# EWMA control of an ageing HF bath: drift offset and best weight

An EWMA run-to-run controller that faces a linear drift of $d$ per run settles at a mean error

$$
m_\infty=\frac dk ,\qquad k=L\,\frac b{b_0},
$$

where $L$ is the EWMA weight, $b$ the true gain of the process and $b_0$ the gain in the controller's model. With white noise of variance $s^2$ added, the long-run mean-square error is

$$
J(k)=\frac{2s^2}{2-k}+\frac{d^2}{k^2},\qquad 0<k<2 ,
$$

and for $d\neq0$ it is least where

$$
\frac{k^3}{(2-k)^2}=\frac{d^2}{s^2}.
$$

## Premises and conventions

**Process.** Wafers are dipped in an HF bath for a fixed time, one dip per run, with runs numbered $n=1,2,\dots$ within the life of one bath. The output $y_n$ is the oxide thickness removed. The knob $u_n$ is the bath temperature relative to a fixed nominal value. The etch rate is taken as constant during a dip, linear in $u_n$, and falling by the same amount from each run to the next. Multiplying the rate by the fixed dip time gives

$$
y_n=\alpha+b\,u_n+d\,n+e_n ,
$$

with $b>0$ and, for the ageing bath, $d<0$. The derivation holds for either sign of $d$.

**Noise.** The $e_n$ have zero mean and variance $s^2>0$, and are uncorrelated between runs. They include the measurement error of $y_n$, so the errors below are those of the measured removal.

**Controller.** The target is $T$. The controller assumes $y=a+b_0u$ with a fixed $b_0>0$ and keeps a running estimate $a_n$ of the intercept. Before run $n$ it sets

$$
u_n=\frac{T-a_{n-1}}{b_0},
$$

and after the measurement it updates

$$
a_n=L\,(y_n-b_0u_n)+(1-L)\,a_{n-1},\qquad 0<L\le1 .
$$

The starting value $a_0$ is a fixed number. Each measurement is available before the next run.

**Error.** $E_n=y_n-T$. A negative $E_n$ means that too little oxide was removed.

## Step 1: the loop as a recursion for the error

The setting rule gives $b_0u_n=T-a_{n-1}$. Hence $y_n-b_0u_n=E_n+a_{n-1}$, and the update becomes

$$
a_n=L(E_n+a_{n-1})+(1-L)a_{n-1}=a_{n-1}+L\,E_n .
$$

The knob therefore moves by

$$
u_{n+1}-u_n=-\frac{a_n-a_{n-1}}{b_0}=-\frac{L}{b_0}E_n .
$$

Subtracting the process equation for run $n$ from that for run $n+1$ removes $\alpha$ and leaves

$$
E_{n+1}-E_n=b\,(u_{n+1}-u_n)+d+e_{n+1}-e_n .
$$

Inserting the knob move and writing $k=Lb/b_0$ gives

$$
E_{n+1}=(1-k)E_n+d+e_{n+1}-e_n .
$$

The weight and the two gains enter this recursion through the single number $k$, the effective loop gain. We write $q=1-k$ and require $|q|<1$, which is the same as $0<k<2$.

## Step 2: the mean error

Let $m_n$ be the mean of $E_n$. The noise terms have zero mean, so

$$
m_{n+1}=q\,m_n+d .
$$

A fixed point satisfies $m_\infty=q\,m_\infty+d$, so $k\,m_\infty=d$ and $m_\infty=d/k$. Subtracting the fixed-point equation from the recursion gives $m_{n+1}-m_\infty=q\,(m_n-m_\infty)$, and repeated use yields

$$
m_n=\frac dk+q^{\,n-1}\left(m_1-\frac dk\right).
$$

Because $|q|<1$, the second term dies out whatever the starting error.

The offset can also be read from the knob. To cancel the drift, the mean knob setting has to move by $-d/b$ in each run. The controller moves the knob by $-LE_n/b_0$, so a mean move of $-d/b$ requires a mean error of $(d/b)(b_0/L)=d/k$. With zero mean error the knob would on average stand still while the bath kept ageing.

## Step 3: the variance

Let $x_n=E_n-m_n$ be the random part of the error. Subtracting the recursion for the mean from that for the error gives

$$
x_{n+1}=q\,x_n+e_{n+1}-e_n .
$$

The first setting $u_1$ follows from the fixed $a_0$, so $x_1=e_1$. The solution is

$$
x_n=e_n-k\sum_{j=1}^{n-1}q^{\,j-1}e_{n-j}.
$$

This is proved by induction. For $n=1$ the sum is empty and $x_1=e_1$. If the formula holds for $n$, then

$$
q\,x_n+e_{n+1}-e_n
=e_{n+1}-(1-q)e_n-k\sum_{j=1}^{n-1}q^{\,j}e_{n-j}.
$$

Since $1-q=k$, the term in $e_n$ is the missing first term of the sum for $n+1$. With $i=j+1$ the right side becomes

$$
e_{n+1}-k\sum_{i=1}^{n}q^{\,i-1}e_{n+1-i},
$$

which is the formula for $n+1$.

The noise terms are uncorrelated, so their variances add with squared coefficients:

$$
\operatorname{Var}x_n=s^2\left[1+k^2\sum_{j=1}^{n-1}q^{2(j-1)}\right]
=s^2\left[1+k^2\,\frac{1-q^{2(n-1)}}{1-q^2}\right].
$$

Here $1-q^2=(1-q)(1+q)=k(2-k)$, and therefore

$$
\operatorname{Var}x_n=s^2\left[1+\frac{k}{2-k}\left(1-q^{2(n-1)}\right)\right]
\;\longrightarrow\;s^2\left[1+\frac{k}{2-k}\right]=\frac{2s^2}{2-k}.
$$

The part $s^2$ is the noise of the current run, which the knob setting cannot anticipate. The part $s^2k/(2-k)$ is added by the controller, because it responds to past noise as if it were a shift of the bath.

## Step 4: the mean-square error

The mean of $E_n^2$ is $m_n^2+\operatorname{Var}x_n$, since $x_n$ has zero mean. In the limit of many runs

$$
J(k)=\frac{2s^2}{2-k}+\frac{d^2}{k^2}.
$$

The first term grows with $k$ and the second falls with $k$. A large weight follows the drift closely but passes on more noise; a small weight averages the noise but lags behind the bath.

## Step 5: the minimum

Differentiation gives

$$
J'(k)=\frac{2s^2}{(2-k)^2}-\frac{2d^2}{k^3},\qquad
J''(k)=\frac{4s^2}{(2-k)^3}+\frac{6d^2}{k^4}.
$$

For $0<k<2$ both terms of $J''$ are non-negative and the first is positive, so $J$ is strictly convex. For $d\neq0$, $J$ tends to infinity at both ends of the interval. It therefore has one minimum, at the point $k_*$ where $J'=0$:

$$
\frac{k_*^3}{(2-k_*)^2}=\frac{d^2}{s^2}\equiv\rho .
$$

The corresponding EWMA weight is

$$
L_*=k_*\,\frac{b_0}{b}.
$$

For $d=0$ the second term of $J$ is absent. Then $J$ increases with $k$ and approaches its lower bound $s^2$ as $k\to0$, so no positive weight is optimal.

**The limit $L\le1$.** The weight $L_*$ is allowed if $k_*\le b/b_0$. If $k_*>b/b_0$, every allowed $k$ lies below $k_*$, where $J$ decreases with $k$. The best allowed choice is then $L=1$. For a correct model gain, $b=b_0$, the border lies at $k_*=1$, which means $|d|=s$. The left side of the condition for $k_*$ increases with $k_*$, so a correct model gain gives $L_*<1$ when $|d|<s$.

## Step 6: what the optimum implies

**Least error.** The optimum condition gives $d^2/k_*^2=s^2k_*/(2-k_*)^2$. Inserted in $J$, this yields

$$
J_*=s^2\,\frac{2(2-k_*)+k_*}{(2-k_*)^2}=s^2\,\frac{4-k_*}{(2-k_*)^2}.
$$

**Lookup table.** Solving the condition for the drift gives $|d|/s=k_*^{3/2}/(2-k_*)$. A table can thus be built from chosen values of $k_*$ without solving a cubic equation.

| $k_*$ | $\lvert d\rvert/s$ | $J_*/s^2$ |
|---|---|---|
| 1/4 | 0.0714 | 1.22 |
| 1/2 | 0.236 | 1.56 |
| 3/4 | 0.520 | 2.08 |
| 1 | 1 | 3 |

**Slow drift.** Since $(2-k_*)^2<4$, the condition $k_*^3=\rho(2-k_*)^2$ gives the upper bound

$$
k_*<(4\rho)^{1/3}=\left(\frac{2|d|}{s}\right)^{2/3}.
$$

Hence $k_*\to0$ as $\rho\to0$. In the same limit

$$
\frac{k_*}{(4\rho)^{1/3}}=\left(\frac{2-k_*}{2}\right)^{2/3}\longrightarrow1 ,
$$

so the bound becomes the leading form of the optimum. A drift eight times faster then calls for a loop gain four times larger.

**Balance of the two costs.** At the optimum the squared offset is $s^2k_*/(2-k_*)^2$, and the variance added by the controller is $s^2k_*/(2-k_*)$. Their ratio is $1/(2-k_*)$, which tends to $1/2$ for slow drift. In that limit the best controller spends twice as much mean-square error on passed-on noise as on lag. The total excess $J_*-s^2$ then approaches $\tfrac34k_*s^2$.

**Motion of the knob.** The knob move is $-LE_n/b_0=-(k/b)E_n$. In the long run it has mean $-d/b$ and standard deviation $(k/b)\sqrt{2s^2/(2-k)}$. The mean move is set by the bath alone, while the scatter depends on the chosen loop gain.

## Numerical illustration: a model HF bath

The target removal is $T$ = 10 nm. All process and controller-model parameters that follow are assumed values of a model bath:

- removal lost per run through ageing: 0.02 nm, so $d$ = −0.0200 nm
- noise standard deviation: $s$ = 0.1 nm
- true gain: $b$ = 0.4 nm/K
- gain in the controller's model: $b_0$ = 0.5 nm/K
- true intercept: $\alpha$ = 9.8 nm
- starting estimate of the intercept: $a_0$ = 9.9 nm

**Best weight.** The drift-to-noise ratio is $\rho=d^2/s^2$ = 0.0400. The root of $k^3=\rho(2-k)^2$ between 0 and 2 is $k_*$ = 0.457, below the slow-drift bound $(4\rho)^{1/3}$ = 0.543. The weight to enter in the controller is $L_*=k_*b_0/b$ = 0.571, which satisfies $L\le1$.

**Error at this weight.** The steady offset is $d/k_*$ = −0.0438 nm: the bath removes slightly less than the target on average. The random part has a standard deviation of 0.114 nm. Together they give a root-mean-square error $\sqrt{J_*}$ = 0.122 nm.

**Comparison of weights.** The table applies the same formulas to four settings. The second row uses $L=k_*$, the weight that results if the model gain is mistaken for the true gain.

| Setting | $L$ | $k$ | Offset (nm) | Standard deviation (nm) | RMS error (nm) |
|---|---|---|---|---|---|
| Low weight | 0.2 | 0.160 | −0.125 | 0.104 | 0.163 |
| Gain error ignored | 0.457 | 0.365 | −0.0547 | 0.111 | 0.123 |
| Optimum | 0.571 | 0.457 | −0.0438 | 0.114 | 0.122 |
| Full correction | 1 | 0.800 | −0.0250 | 0.129 | 0.131 |

The low weight loses through its lag. Full correction has the smallest offset of the four, but its added noise outweighs that gain.

Step 4 is illustrated by the root-mean-square error $\sqrt J$ of the model bath, plotted against the weight $L$ with the standard deviation and the size of the offset, at fixed $d$ = −0.0200 nm, $s$ = 0.1 nm, $b$ = 0.4 nm/K and $b_0$ = 0.5 nm/K. As $L$ grows, the offset falls and the standard deviation rises, which gives the total a shallow minimum at $L_*$ = 0.571. The error climbs steeply towards small weights, but only slowly towards $L=1$.

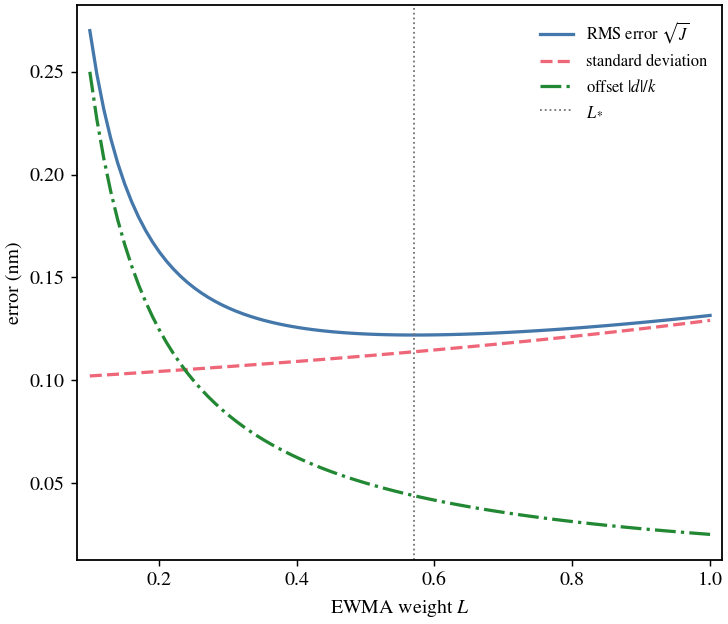

**Start-up.** The mean error of the first run is $m_1=\alpha+b(T-a_0)/b_0+d-T$ = −0.140 nm. At the optimal weight the formula of Step 2 gives $m_{11}$ = −0.0440 nm for run 11, which is within one percent of the steady offset.

**Temperature.** In the steady state the controller raises the bath temperature by $-d/b$ = 0.0500 K per run on average, with a standard deviation of 0.130 K for the single move. Over an assumed bath life of 80 runs this steady ramp adds up to 4 K. The premise of a constant gain $b$ has to hold over that temperature range for the calculated offset and weight to apply throughout the life of the bath.